# Why a free layer keeps a finite correlation at long wavelength

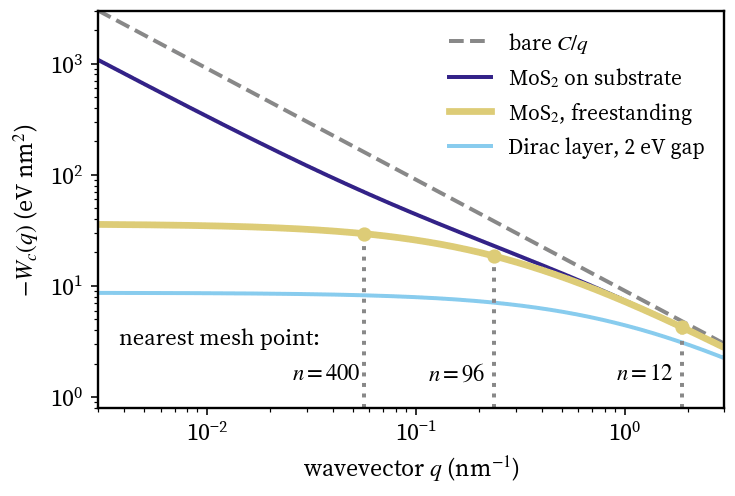

Put an extra electron into an insulating layer. The layer polarizes and weakens the electron's repulsion on other charges. At wavevector $q$ in the plane, the bare repulsion is $v(q)=C/q$, where $C=e^2/2\varepsilon_0$, and the change made by polarization is

$$W_c(q)=\frac{C}{q}\left(\frac{1}{\varepsilon(q)}-1\right),$$

where $\varepsilon$ is the static dielectric function. The figure shows $-W_c$ for three undoped model layers, with $C/q$ itself dashed. Towards the left the dashed line rises without bound, yet the yellow curve levels off. Something cancels the divergence exactly and leaves a remainder.

The cancellation comes from the way a neutral sheet responds. A potential of wavevector $q$ has an in-plane field proportional to $q$, and this field induces dipoles in proportion. Uniform dipoles carry no net charge in the interior of the sheet; only their variation from place to place does, which brings a second factor $q$. The induced charge therefore goes as $q^2$. Its own potential contains the factor $C/q$, so one power of $q$ survives:

$$\varepsilon(q)=1+r_0q,\qquad W_c(q)=-\frac{Cr_0}{1+r_0q}.$$

The length $r_0$ measures how easily the sheet polarizes. The yellow and light blue curves, both for free layers, use this small-$q$ form over the whole range. As $q\to0$ the screening fades away, $\varepsilon\to1$, but the interaction it acts on grows at the same rate. The product tends to $-Cr_0$.

The plateau can thus be read as a length. Take the height of the yellow curve at the left edge and divide it by the height of the dashed line at $q=1\ \mathrm{nm^{-1}}$, which is $C$ in these units. The result is $r_0\approx4$ nm, a rough value for MoS$_2$ that was put into the model. The horizontal axis offers a check: continue the plateau to the right until it meets the dashed line. There $Cr_0=C/q$, so the meeting point lies at $q=1/r_0$, where the yellow curve itself has dropped to half its plateau. The middle dot sits almost at this place. The same construction on the light blue curve, a two-band Dirac layer, gives its smaller $r_0$.

**What removes the plateau.** The dark blue curve belongs to the same MoS$_2$ layer lying directly on a substrate, and it keeps climbing parallel to the dashed line. The field of a charge pattern with wavevector $q$ reaches a distance of about $1/q$ out of the plane. Around a free layer, that region becomes almost entirely vacuum as $q\to0$. With a thick substrate, half of it remains filled with polarizable matter however small $q$ becomes. The dark blue curve is therefore drawn with $\varepsilon(q)=\kappa+r_0q$, which tends to a constant $\kappa>1$, and

$$-W_c\to\left(1-\frac1\kappa\right)\frac Cq .$$

At the left edge the dark blue curve stands at about $1.1\times10^3$ and the dashed line at $3.0\times10^3$. Their ratio, 0.37, gives $\kappa\approx1.6$. Since $\kappa$ is the mean of the dielectric constants on the two sides, with vacuum on one of them, the substrate's own constant is about 2.2.

**What a calculation sees.** Numerical work samples $q$ on an $n\times n$ mesh. The dotted lines mark the nonzero mesh points nearest to the origin. At the one for $n=12$, the yellow and dark blue curves have merged: there $r_0q$ is so large that both layers screen away most of the bare repulsion, and the surroundings hardly matter. Yet at $q=0$ one curve has a finite limit and the other diverges. The sampled values on such a mesh give almost no hint of this difference, so the behaviour at the origin has to be supplied from theory. For the free layer, setting $W_c(0)=0$ because $\varepsilon(0)=1$ would discard the plateau. Assigning the full value $-Cr_0$ to the whole mesh cell around the origin would err the other way, since on this coarse mesh the curve falls steeply within that cell. An average of $W_c$ over the cell takes account of both the limit and the fall.